\section*{Film damping of a perforated plate cell}

\textbf{Conventions.} A rigid plate of thickness $t$ lies parallel to a fixed substrate across a gas film of thickness $h$. It moves towards the substrate at speed $v>0$, so $dh/dt=-v$. A round hole of radius $a$ sits at the centre of a circular cell of outer radius $b$, and $\beta=a/b$. The pressure $p$ is the excess over ambient. The radial flux $q$ is the volume flow per unit circumference, positive outwards. The force $F$ on the plate is positive away from the substrate, and $c=F/v$. The film is thin ($h\ll b-a$), gas inertia is left out, and the displacement is small compared with $h$.

\subsection*{Problem 1: flux in the film}
Gas of viscosity $\mu$ and mean free path $\lambda\ll h$ slips at both walls, with slip length $\lambda$. Find $q$ for a radial pressure gradient $p'=dp/dr$.

\textbf{Solution.} In a thin film $p$ does not depend on the height $z$, and the radial velocity $u$ obeys $\mu\,\partial^2u/\partial z^2=p'$. The wall conditions are $u=\lambda\,\partial u/\partial z$ at $z=0$ and $u=-\lambda\,\partial u/\partial z$ at $z=h$. They give
\begin{equation}
u=-\frac{p'}{2\mu}\left[z(h-z)+\lambda h\right].
\end{equation}
Integration over the gap yields
\begin{equation}
q=-\frac{h^3}{12\mu_s}\,p',\qquad \mu_s=\frac{\mu}{1+6\lambda/h}.
\label{flux}
\end{equation}
Slip therefore enters through the effective viscosity $\mu_s$ alone. Without slip, $\lambda=0$ and $\mu_s=\mu$.

\subsection*{Problem 2: pressure gradient}
No gas crosses the outer radius $b$, and the gas is incompressible. Find $p'(r)$ for $a<r<b$.

\textbf{Solution.} The plate displaces the volume $\pi(b^2-r^2)v$ per unit time from the ring between $r$ and $b$. This gas leaves inwards across the circumference $2\pi r$:
\begin{equation}
-2\pi r\,q=\pi(b^2-r^2)v .
\label{balance}
\end{equation}
Inserting (\ref{flux}) gives
\begin{equation}
p'=\frac{6\mu_s v}{h^3}\,\frac{b^2-r^2}{r}.
\label{grad}
\end{equation}
The gradient is positive inside the cell and vanishes at $r=b$, so the pressure is greatest at the outer radius.

\subsection*{Problem 3: pressure}
The hole offers no resistance, so $p(a)=0$. Find $p(r)$ and its largest value.

\textbf{Solution.} Integrating (\ref{grad}) from $a$ to $r$ gives
\begin{equation}
p(r)=\frac{6\mu_s v}{h^3}\left[b^2\ln\frac{r}{a}-\frac{r^2-a^2}{2}\right].
\label{pressure}
\end{equation}
At the outer radius this becomes
\begin{equation}
p(b)=\frac{6\mu_s v b^2}{h^3}\left[\ln\frac1\beta-\frac{1-\beta^2}{2}\right].
\label{pmax}
\end{equation}

\subsection*{Problem 4: Skvor damping}
Find $c$. Confirm it by an energy balance, and show how it depends on the hole radius at fixed $b$.

\textbf{Solution.} The force is the integral of $p$ over the solid ring. The two integrals needed are
\begin{equation}
\int_a^b r\ln\frac ra\,dr=\frac{b^2}{2}\ln\frac ba-\frac{b^2-a^2}{4},\qquad
\int_a^b r\,(r^2-a^2)\,dr=\frac{(b^2-a^2)^2}{4}.
\end{equation}
With them, $F=2\pi\int_a^b p\,r\,dr$ gives
\begin{equation}
c=\frac{12\pi\mu_s b^4}{h^3}K(\beta),\qquad
K(\beta)=-\frac12\ln\beta-\frac38+\frac{\beta^2}{2}-\frac{\beta^4}{8}.
\label{skvor}
\end{equation}
For $\lambda=0$ this is Skvor's result with $\mu_s=\mu$.

For the energy balance, (\ref{balance}) gives $(rq)'=rv$. Integration by parts, with $p(a)=0$ and $q(b)=0$, then yields
\begin{equation}
Fv=-\int_a^b q\,p'\,2\pi r\,dr
=\frac{6\pi\mu_s v^2}{h^3}\int_a^b\frac{(b^2-r^2)^2}{r}\,dr .
\end{equation}
With $s=r/b$ this is the same damping, written as
\begin{equation}
K(\beta)=\int_\beta^1\frac{(1-s^2)^2}{2s}\,ds,\qquad
\frac{dK}{d\beta}=-\frac{(1-\beta^2)^2}{2\beta}.
\end{equation}
The derivative is negative for $0<\beta<1$. At fixed $b$, a wider hole therefore lowers the damping, and each value of $c$ belongs to one hole radius.

How strongly does the film damping fall as the hole widens? The plot shows the factor $K(\beta)$, to which $c$ is proportional when $b$, $h$ and $\mu_s$ are held fixed. The curve drops steeply for narrow holes and flattens towards zero as the hole fills the cell.

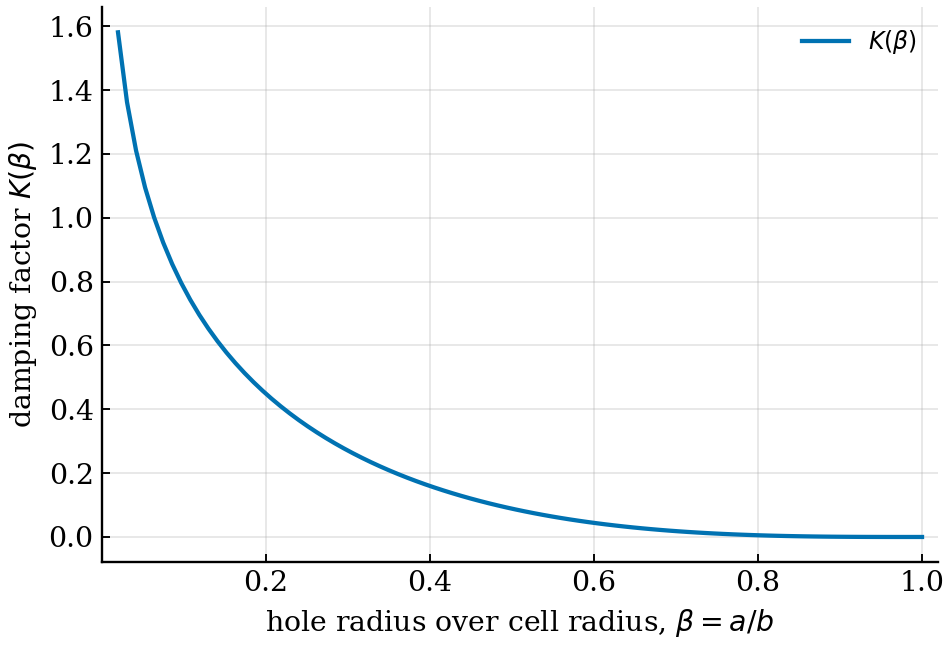

\subsection*{Problem 5: hole resistance and compression}
Estimate the two effects left out of (\ref{skvor}). Take developed Poiseuille flow without slip in the hole, and an isothermal ideal gas at ambient pressure $p_0$ driven at angular frequency $\omega$.

\textbf{Solution.} Relative to the plate, gas passes through the hole at the rate $\pi b^2v$: the ring supplies $\pi(b^2-a^2)v$, and the shortening column below the hole supplies $\pi a^2v$. Poiseuille's law gives the pressure drop
\begin{equation}
\Delta p=\frac{8\mu t}{\pi a^4}\,\pi b^2v=\frac{8\mu t b^2v}{a^4}.
\end{equation}
This drop raises the pressure under the ring and adds the force $\pi(b^2-a^2)\Delta p$. The friction on the hole wall adds $\pi a^2\Delta p$. The sum is $\pi b^2\Delta p$, so the added damping is
\begin{equation}
c_h=8\pi\mu t\,\frac{b^4}{a^4},\qquad
\frac{c_h}{c}=\frac{2}{3}\,\frac{t h^3}{a^4K(\beta)}\left(1+\frac{6\lambda}{h}\right).
\label{hole}
\end{equation}

Compression adds the storage term $(h/p_0)\,\partial p/\partial t$ to the volume balance, where it competes with $v$. With the largest pressure (\ref{pmax}), the ratio of the two amplitudes is
\begin{equation}
\varepsilon=\frac{\omega h\,p(b)}{p_0v}
=\frac{6\mu_s\omega b^2}{p_0h^2}\left[\ln\frac1\beta-\frac{1-\beta^2}{2}\right].
\label{comp}
\end{equation}

\subsection*{Problem 6: polysilicon accelerometer mass in nitrogen}
A model polysilicon mass has 400 etch holes of radius 6 $\mu$m in a square array of pitch 40 $\mu$m. Its thickness is 2 $\mu$m and the gap is 2 $\mu$m. The nitrogen is at 100 kPa and 300 K, and the undamped resonance lies at 5 kHz. Assumed parameters are a gas viscosity of 1.8 × 10⁻⁵ Pa\,s, a mean free path of 0.07 $\mu$m and a solid density of 2300 kg/m$^3$. Each square cell is replaced by a circle of equal area, and every cell is treated as closed at its outer radius.

(a) Find the damping and the quality factor. (b) Check the two effects of Problem 5. (c) Find the thermal acceleration noise in a bandwidth of 1 Hz. (d) Which hole radius halves the film damping at the same pitch, and what does the noise become?

\textbf{Solution.} (a) Equal areas give $b=P/\sqrt\pi$ for pitch $P$, hence $b=$ 22.6 $\mu$m, $\beta=$ 0.266 and $K=$ 0.322. The effective viscosity is 1.49 × 10⁻⁵ Pa\,s. Equation (\ref{skvor}) gives 5.86 × 10⁻⁶ N\,s/m per cell. For $N$ cells the damping is
\begin{equation}
C=Nc,
\end{equation}
which equals 0.00234 N\,s/m. The mass $m=N\rho t\pi(b^2-a^2)$, with solid density $\rho$, is 2.74 × 10⁻⁹ kg. The quality factor $Q=m\omega_0/C$, where $\omega_0$ is the undamped angular resonance frequency, is 0.0367. Since $Q<1/2$, the mass is overdamped.

(b) Equation (\ref{hole}) gives $c_h/c=$ 0.031. Equation (\ref{comp}) at $\omega=\omega_0$ gives $\varepsilon=$ 0.0031. Both are below one tenth in this model.

(c) Let $S_F$ be the one-sided white spectral density of the thermal force and $\kappa=m\omega_0^2$ the spring constant. The mean square displacement is
\begin{equation}
\langle x^2\rangle=\int_0^\infty\frac{S_F\,df}{(\kappa-m\omega^2)^2+\omega^2C^2}
=\frac{S_F}{4\kappa C},\qquad \omega=2\pi f.
\end{equation}
Equipartition requires $\langle x^2\rangle=k_BT/\kappa$, so $S_F=4k_BTC$. In a bandwidth $\Delta f$ the equivalent acceleration noise is
\begin{equation}
a_n=\frac{\sqrt{4k_BTC\,\Delta f}}{m},
\end{equation}
which is 2.28 mm/s$^2$ (root mean square).

(d) At fixed pitch, gap and gas, $C$ is proportional to $K$. The condition is
\begin{equation}
K(\beta_2)=\tfrac12K(\beta).
\end{equation}
Its single root is $\beta_2=$ 0.399, a hole radius of 9.00 $\mu$m. The mass falls to 2.48 × 10⁻⁹ kg, and the noise becomes 1.78 mm/s$^2$. The lower damping outweighs the lost mass, so the noise falls.